# The Liouville–von Neumann equation: margin comments on a missing time ordering

**Where the equation comes from.** Take a closed system with a finite-dimensional state space and a Hermitian $H(t)$, continuous in time. In $\rho=\sum_j p_j|\psi_j\rangle\langle\psi_j|$ the weights are fixed and each ket obeys the Schrödinger equation. The product rule gives

$$i\hbar\dot\rho=[H(t),\rho].\tag{1}$$

**How it becomes a precession.** For spin 1/2 write $\rho=(1+\mathbf r\cdot\boldsymbol\sigma)/2$ and $H=(\hbar/2)\,\boldsymbol\Omega\cdot\boldsymbol\sigma$, with Pauli matrices $\boldsymbol\sigma$. The identity $[\mathbf a\cdot\boldsymbol\sigma,\mathbf b\cdot\boldsymbol\sigma]=2i(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma$ turns (1) into

$$\dot{\mathbf r}=\boldsymbol\Omega\times\mathbf r.\tag{2}$$

**The test case and its signs.** Model optically oriented electrons in n-GaAs as independent spins without relaxation, with an assumed $g=-0.44$ and an assumed initial polarization $r_0=0.5$ along the light axis $x$. The Zeeman coupling gives $\boldsymbol\Omega=g\mu_B\mathbf B/\hbar$, antiparallel to $\mathbf B$. A transverse field $B_0=1$ T points along $-z$. Add a field of assumed magnitude $B_1=0.01$ T that rotates in the $xy$ plane at the Larmor frequency:

$$\boldsymbol\Omega(t)=(\omega_1\sin\omega_0t,\,-\omega_1\cos\omega_0t,\,\omega_0),\qquad \omega_{0,1}=|g|\mu_BB_{0,1}/\hbar.$$

Define $\varphi=\omega_0t$, $\epsilon=\omega_1/\omega_0$ and $T=2\pi/\omega_0$.

## The wrong attempt

**This line is wrong.** Integrate $i\hbar\dot U=HU$ as though $H$ were a number:

$$U_{\rm w}=\exp\Big[-\frac i\hbar\int_0^tH\,dt'\Big]=e^{-i\boldsymbol\Theta\cdot\boldsymbol\sigma/2},\tag{3}$$

$$\boldsymbol\Theta=\int_0^t\boldsymbol\Omega\,dt'=\big(\epsilon(1-\cos\varphi),\,-\epsilon\sin\varphi,\,\varphi\big).$$

This rotates $\mathbf r(0)=r_0\hat{\mathbf x}$ through $\Theta=|\boldsymbol\Theta|$ about $\mathbf n=\boldsymbol\Theta/\Theta$. Rodrigues' formula gives

$$r_{{\rm w},z}=r_0\big[-n_y\sin\Theta+n_xn_z(1-\cos\Theta)\big].\tag{4}$$

**The wrong answer.** At $t=kT$, with $k$ a positive integer, $\boldsymbol\Theta=2\pi k\hat{\mathbf z}$, so the spin returns to its starting point. At all $t>0$, $\sqrt{n_x^2+n_y^2}=2\epsilon|\sin(\varphi/2)|/\Theta\le\epsilon$, and the Cauchy–Schwarz inequality applied to (4) gives $|r_{{\rm w},z}|\le2\epsilon r_0$. A weak resonant drive would leave the spin near the $xy$ plane however long it acted.

## The symptom

**Trace, positivity and purity miss it.** $U_{\rm w}$ is unitary, so it preserves the trace, positivity and purity of $\rho$.

**Substitution finds it.** At $t=kT$ each term of (4) contains two vanishing factors, so $\dot r_{{\rm w},z}=0$. At that instant $\mathbf r_{\rm w}=r_0\hat{\mathbf x}$ and $\boldsymbol\Omega=(0,-\omega_1,\omega_0)$, for which (2) demands $\dot r_z=\omega_1r_0$. The attempt violates the equation it was meant to solve.

## The faulty line

**Equation (3) uses the scalar chain rule.** Put $A=-(i/\hbar)\int_0^tH\,dt'$. The term $A^2/2$ of $e^A$ has the derivative $(\dot AA+A\dot A)/2$, whereas $\dot Ae^A$ contains $\dot AA$. The difference is $[A,\dot A]/2$, an integral over

$$[H(t'),H(t)]=\frac{i\hbar^2}{2}\big[\boldsymbol\Omega(t')\times\boldsymbol\Omega(t)\big]\cdot\boldsymbol\sigma.$$

For a field along a fixed axis this vanishes and (3) holds: with $B_1=0$ the slip causes no error. The rotating field makes the commutator nonzero.

## The mended derivation

**Put later times on the left.** Iterating $U=1-(i/\hbar)\int_0^tHU\,dt'$ gives

$$U(t)=1+\sum_{m=1}^\infty\Big(-\frac i\hbar\Big)^m\int_0^t\!dt_1\int_0^{t_1}\!dt_2\cdots\int_0^{t_{m-1}}\!dt_m\,H(t_1)\cdots H(t_m).$$

If $\|H\|\le M$ on $[0,t]$, term $m$ is bounded by $(Mt/\hbar)^m/m!$, so the series converges. Differentiation removes the outer integral and leaves $H(t)$ on the left, giving $i\hbar\dot U=HU$. Hence $\rho(t)=U\rho(0)U^\dagger$ solves (1).

**Why the spectrum is conserved.** Since $H$ is Hermitian, $d(U^\dagger U)/dt=0$ and $U$ is unitary. Therefore $\det[\rho(t)-\lambda]=\det[\rho(0)-\lambda]$. Every eigenvalue $\lambda_j$ is constant, and so are $\mathrm{Tr}\,\rho^m=\sum_j\lambda_j^m$ and $S=-k_B\sum_j\lambda_j\ln\lambda_j$. For spin 1/2, $\lambda_\pm=(1\pm|\mathbf r|)/2$.

**Why the rotation is rigid.** Two solutions of (2) keep their scalar product, because $(\boldsymbol\Omega\times\mathbf r)\cdot\mathbf r'+\mathbf r\cdot(\boldsymbol\Omega\times\mathbf r')=0$. Define the Rabi contrast $C$ as the peak-to-peak swing of the population $P=(1+r_z)/2$. Equation (2) is linear, so $C$ is $|\mathbf r(0)|$ times the contrast of a pure state with the same initial direction.

**Solving the test case.** Set $U=VW$ with $V=e^{-i\omega_0t\sigma_z/2}$. Then $W$ evolves under the constant Hamiltonian $V^\dagger HV-\hbar\omega_0\sigma_z/2=-\hbar\omega_1\sigma_y/2$, which can be exponentiated directly:

$$U=e^{-i\omega_0t\sigma_z/2}\,e^{i\omega_1t\sigma_y/2},$$

$$\mathbf r(t)=r_0\,(\cos\omega_1t\cos\omega_0t,\ \cos\omega_1t\sin\omega_0t,\ \sin\omega_1t).$$

The spin precesses at $\omega_0$ while tipping out of the plane at $\omega_1$, and $C=r_0$.

## The size of the error

**One period.** The model has $\omega_0/2\pi=6.16$ GHz, $T=162$ ps and $\epsilon=0.010$. After one period the attempt misses a tilt of $2\pi\epsilon$, or 3.6 degrees.

The tilt missed in one period accumulates, as the plot of $r_z$ over the first four periods shows for $r_0=0.5$ and $\epsilon=0.010$. The two curves start with the same slope, but the wrong one stays below $2\epsilon r_0=0.010$ and returns to zero with zero slope at every $t=kT$. The mended one, $r_0\sin\omega_1t$, passes that bound within the first period and keeps rising almost linearly.

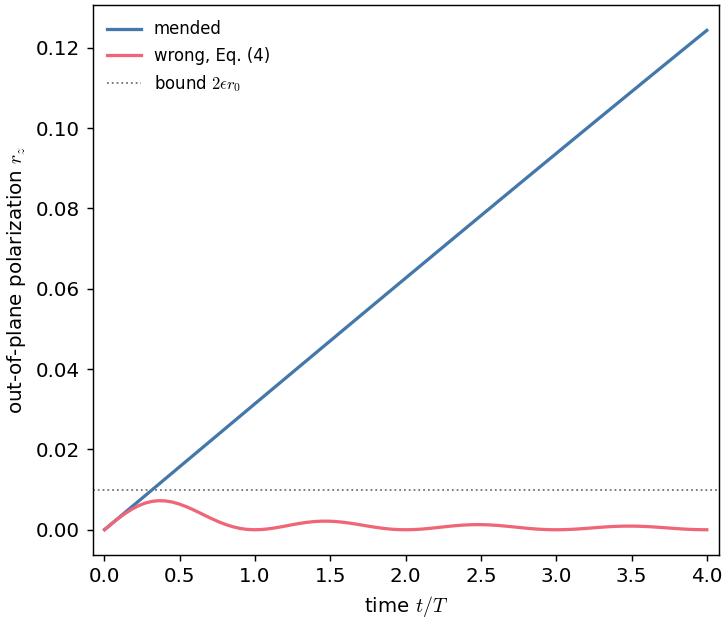

**A quarter of a Rabi cycle.** At $t_*=\pi/(2\omega_1)=4.06$ ns, which is 25 Larmor periods, the two Bloch vectors are perpendicular:

| Quantity at $t_*$ | Wrong | Mended |
|---|---|---|
| $\mathbf r$ | $r_0\hat{\mathbf x}$ | $r_0\hat{\mathbf z}$ |
| $P$ | 0.500 | 0.750 |
| $\mathrm{Tr}\,\rho^2$ | 0.625 | 0.625 |
| $S/k_B$ | 0.562 | 0.562 |

**The contrast.** The mended value is $C=0.5$. The attempt allows at most $2\epsilon r_0=0.010$, too small by a factor of at least 50, although both evolutions keep the eigenvalues at 0.75 and 0.25.